\section*{Bossung curve for three-beam imaging: the scalar-field assumption}

The closed-form Bossung curve for a grating imaged by three beams adds the fields of the beams as plain numbers. Fields are vectors, and the beams travel in different directions. This page locates the scalar step, derives the first correction for unpolarised light, and evaluates it for a KrF exposure of a binary grating with a pitch of 450 nm on the wafer scale.

\subsection*{Premises and the scalar result}

A thin mask with equal lines and spaces is lit at normal incidence by a coherent plane wave of wavelength $\lambda=248$ nm. On the wafer scale the pitch is $p$, and $x=0$ is the centre of a bright space. On the wafer side, order $m$ has the direction sine $m\lambda/p$ in air. Here $\lambda/p=0.551$ and $2\lambda/p=1.10$. The numerical aperture is taken to lie between $\lambda/p$ and 1, so orders $0$ and $\pm1$ reach the wafer and higher ones do not. The lens is taken to pass the three orders with unchanged amplitudes. Relative to the clear field these are
\begin{equation}
a_0=\frac12,\qquad a_1=\frac1p\int_{-p/4}^{p/4}\cos\frac{2\pi x}{p}\,dx=\frac1\pi .
\end{equation}

The image is evaluated at one plane in the resist. A wafer displacement $z$ from best focus gives the zero order a phase relative to the first orders of magnitude
\begin{equation}
\phi=\frac{2\pi z}{\lambda}\left[1-\sqrt{1-(\lambda/p)^2}\right].
\end{equation}
Its sign does not matter below, because the intensity contains $\phi$ through $\cos\phi$. With $u=\cos(2\pi x/p)$, the scalar sum gives
\begin{equation}
I_{\rm s}=\left|a_0e^{i\phi}+2a_1u\right|^2
=a_0^2+4a_0a_1u\cos\phi+4a_1^2u^2 .
\end{equation}
The resist edge lies where the intensity equals the threshold $T$, expressed as a fraction of the clear-field intensity. Solving the quadratic on the branch joined to best focus gives
\begin{equation}
w=\frac p\pi\arccos c,\qquad
c=\frac{-a_0\cos\phi+S}{2a_1},\qquad
S=\sqrt{T-a_0^2\sin^2\phi}.
\end{equation}
This requires real $S$ and $-1\le c\le1$. The discussion below takes $0\le\phi<\pi/2$ and $S>0$, with $|c|<1$ and $I<T$ at $u=-1$, so that each period holds one bright region.

\subsection*{Where the assumption enters}

It enters at the first equality for $I_{\rm s}$. That sum is correct for the polarisation with the electric field along the grating lines (TE), since all three fields are then parallel. In the other polarisation (TM) the field lies in the plane of the beams and is perpendicular to each beam, so the three fields point in different directions.

Let $\theta$ be the angle of the first orders inside the resist, whose refractive index is $n$. The transverse wave number is conserved at the surface, hence
\begin{equation}
s\equiv\sin\theta=\frac{\lambda}{np}.
\end{equation}
The model resist has an assumed index $n=1.7$, which gives $s=0.324$. It is also assumed that the resist surface transmits all three beams and both polarisations alike, that absorption and reflection from below are absent, and that the local dose is proportional to $|\mathbf E|^2$.

\subsection*{The vector image}

The TM field has a component across the lines and one along the optical axis:
\begin{align}
E_x&=a_0e^{i\phi}+2a_1u\cos\theta,\\
|E_z|^2&=4a_1^2s^2(1-u^2).
\end{align}
The axial parts of the two first orders have opposite signs, so they form a sine pattern where the transverse parts form a cosine. Unpolarised light is the equal average of the TE and TM intensities:
\begin{equation}
I=a_0^2+4a_0a_1\Gamma u\cos\phi
+4a_1^2\left[(1-s^2)u^2+\frac{s^2}{2}\right],
\qquad \Gamma=\frac{1+\cos\theta}{2}.
\end{equation}
This is still quadratic in $u$. The edge on the same branch is
\begin{equation}
c_{\rm v}=\frac{-a_0\Gamma\cos\phi+\sqrt{a_0^2\Gamma^2\cos^2\phi+(1-s^2)(T-a_0^2-2a_1^2s^2)}}{2a_1(1-s^2)},
\end{equation}
and the vector width is $w_{\rm v}=(p/\pi)\arccos c_{\rm v}$.

\subsection*{First correction}

To first order in $s^2$, $\Gamma=1-s^2/4$. The intensity at fixed $u$ therefore changes by
\begin{equation}
\delta I=s^2\left[-a_0a_1u\cos\phi+2a_1^2(1-2u^2)\right].
\end{equation}
The threshold is fixed, so the edge moves by $\delta c=-\delta I/(\partial I_{\rm s}/\partial u)$, evaluated at $u=c$. From the scalar solution,
\begin{equation}
\left.\frac{\partial I_{\rm s}}{\partial u}\right|_{c}=4a_0a_1\cos\phi+8a_1^2c=4a_1S .
\end{equation}
With $\delta w=-(p/\pi)\,\delta c/\sqrt{1-c^2}$ this becomes
\begin{equation}
\boxed{\;\delta w=\frac{p\,s^2}{4\pi S\sqrt{1-c^2}}
\left[2a_1(1-2c^2)-a_0c\cos\phi\right]\;}
\end{equation}

\subsection*{Size for the KrF grating}

Take an assumed threshold $T=0.3$. The table compares the scalar width, the first correction and the full difference $w_{\rm v}-w$. All lengths are in nm.

\begin{center}
\begin{tabular}{ccccc}
$z$ & $\phi$ (rad) & $w$ & $\delta w$ & $w_{\rm v}-w$\\ \hline
0 & 0 & 214.3 & 4.08 & 4.28\\
100 & 0.419 & 213.3 & 4.39 & 4.62\\
200 & 0.839 & 209.7 & 5.52 & 5.91
\end{tabular}
\end{center}

The correction widens the space in all three rows, and more so at the largest defocus than at best focus. It therefore flattens the curve: between $z=0$ and $z=200$ nm the scalar space narrows by 4.56 nm and the vector space by 2.93 nm. These numbers belong to the model resist and its assumed index and threshold.

\subsection*{What happens to the isofocal point}

At $u=0$ the term containing $\phi$ vanishes in both images. The isofocal width is therefore $p/2$ with or without the assumption. The threshold that selects it does change:
\begin{equation}
T_{\rm iso}=a_0^2\quad\hbox{(scalar)},\qquad
T_{\rm iso}=a_0^2+2a_1^2s^2\quad\hbox{(vector)}.
\end{equation}
The values are 0.250 and 0.271. Since $T$ is the threshold dose divided by the clear-field dose, the isofocal clear-field dose is 7.8\% lower in the vector model.

Between these two thresholds the Bossung curve bends the other way. At fixed $u$,
\begin{equation}
\frac{\partial I}{\partial\phi}=-4a_0a_1\Gamma u\sin\phi ,
\end{equation}
so defocus darkens an edge with $u>0$ and brightens one with $u<0$. On the chosen branch $I$ rises with $u$; the first kind of edge therefore narrows the space and the second widens it. A threshold between the two isofocal values puts the scalar edge at $u>0$ and the vector edge at $u<0$.

For an assumed $T=0.26$, going from best focus to $z=200$ nm narrows the scalar space by 1.07 nm and widens the vector space by 1.37 nm. In this dose range the scalar formula gives the wrong sign of the Bossung curvature for the model.

The reversal of the Bossung curvature between the two isofocal thresholds is plotted as the widths $w$ (scalar) and $w_{\rm v}$ (vector) against the wafer displacement $z$, with $T=0.26$, $n=1.7$ and a pitch of 450 nm held fixed. The scalar width is largest at best focus, whereas the vector width is smallest there.

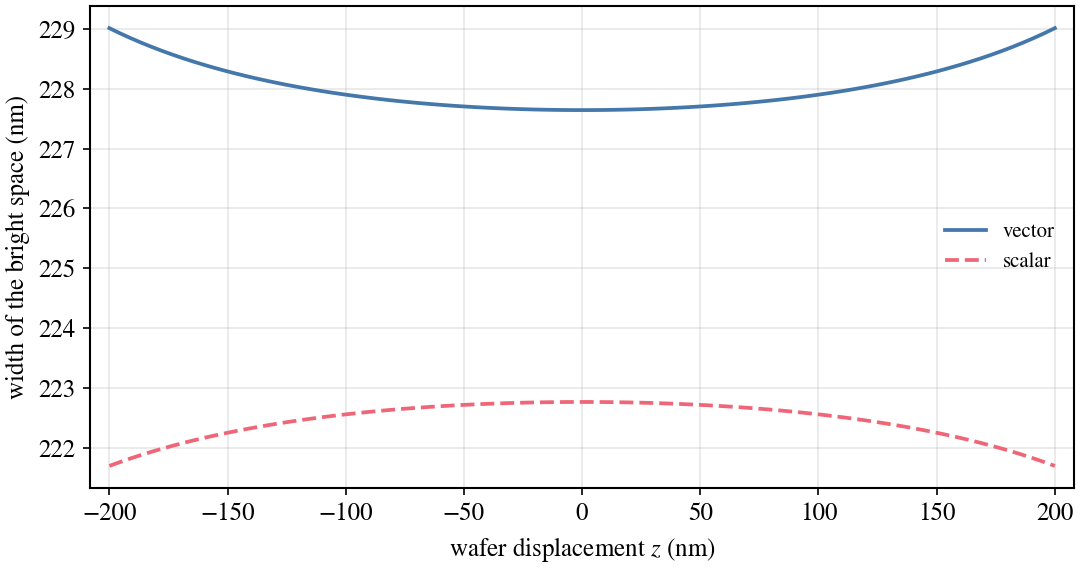

